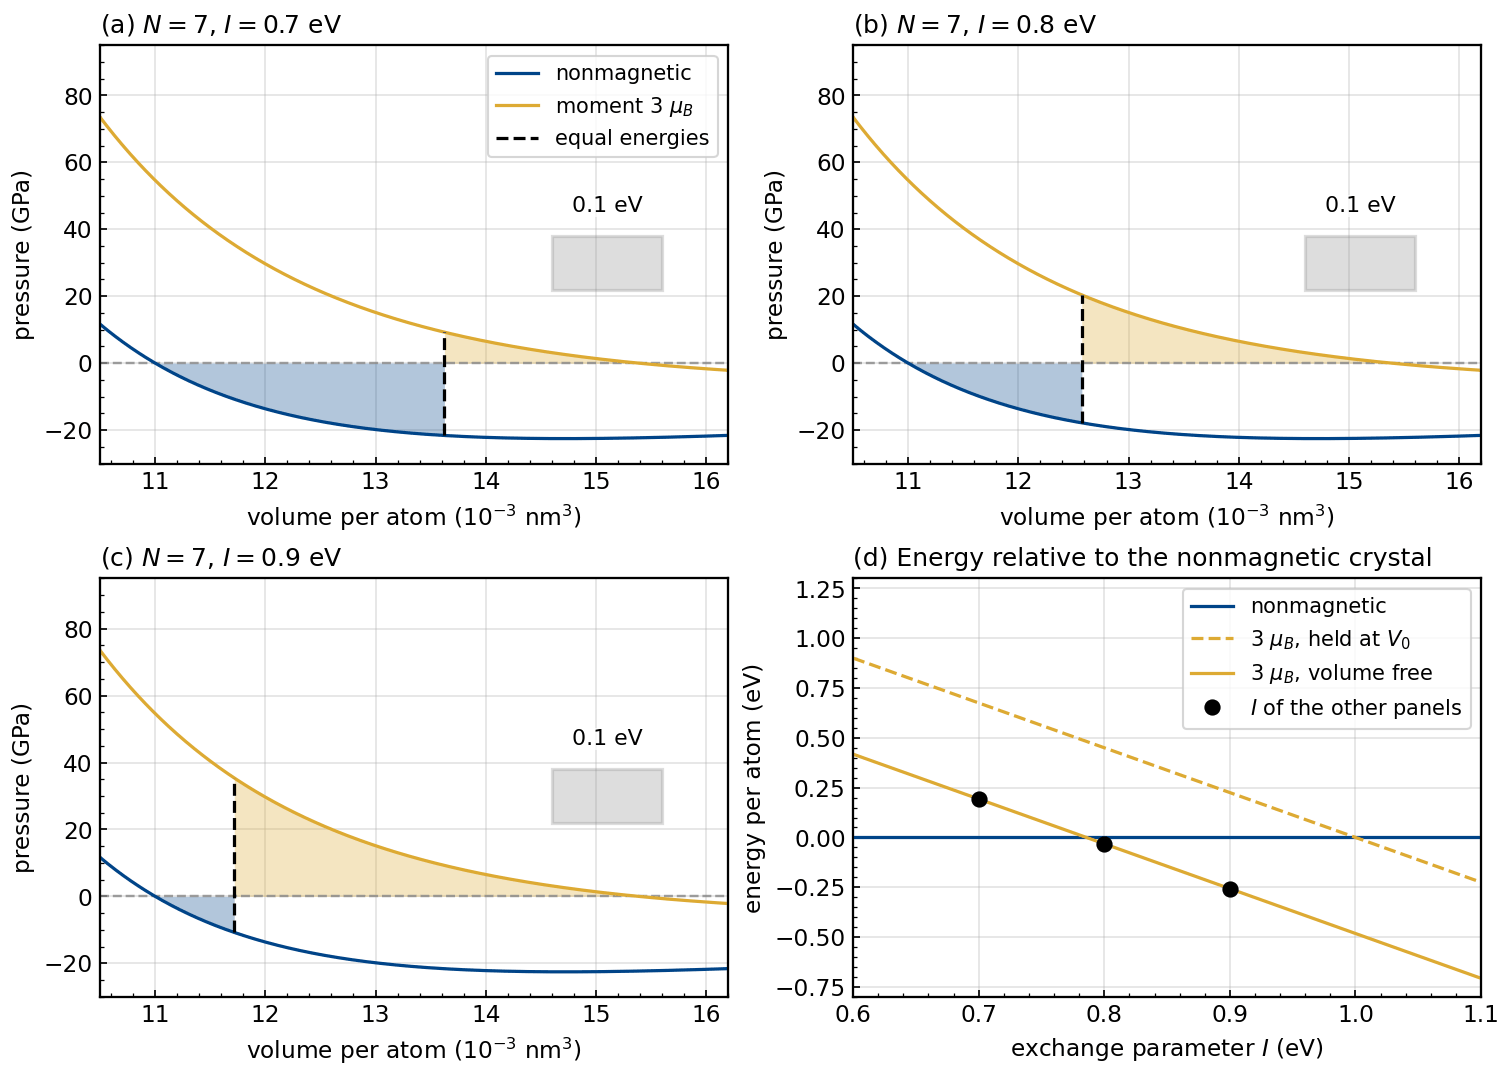

A crystal can sometimes choose between two states: compact and nonmagnetic, or expanded and magnetic. Panels (a) to (c) let you decide between them by comparing areas, because pressure times change of volume is energy. The grey rectangle sets the scale: its area is worth 0.1 eV per atom.

The curves come from a simplified model of an iron-like metal with $N=7$ d electrons per atom. Its magnetic state has a moment of 3 $\mu_B$ (Bohr magnetons) per atom. With no outside pressure, each state rests where its curve crosses zero.

Travel from one resting place to the other. First stretch the nonmagnetic crystal to the black dashed line. It pulls back, so this costs the blue area. At the dashed line both states have equal energy, and switching is free. The magnetic crystal then pushes outward until it comes to rest, giving back the yellow area. If blue is larger, the nonmagnetic state wins; if yellow is larger, the magnetic one does.

In (a), the yellow area is nearly a triangle, about 1.8 wide and 9 high. Its area is $\tfrac12\times1.8\times9\approx8$, half of the rectangle's $1\times16$, so it returns roughly 0.05 eV. The blue area would cover more than two rectangles: the nonmagnetic crystal wins. In (c), the verdict is reversed. Judge (b) by eye, then check the middle dot in (d): below the blue line, magnetism wins.

What changed between the panels? Not the pressure curves. The exchange parameter $I$ measures how strongly electrons gain energy by aligning their spins. Here that gain is the same at every volume, so raising $I$ adds no push; it only moves the dashed line to smaller volumes.

The expansion itself can decide the contest. At $I=0.9$ eV in (d), compare the two yellow lines: held at the nonmagnetic volume $V_0$, the magnetic state loses; free to expand, it wins. The model greatly exaggerates how far real iron expands, but it shows why magnetism and volume must be settled together.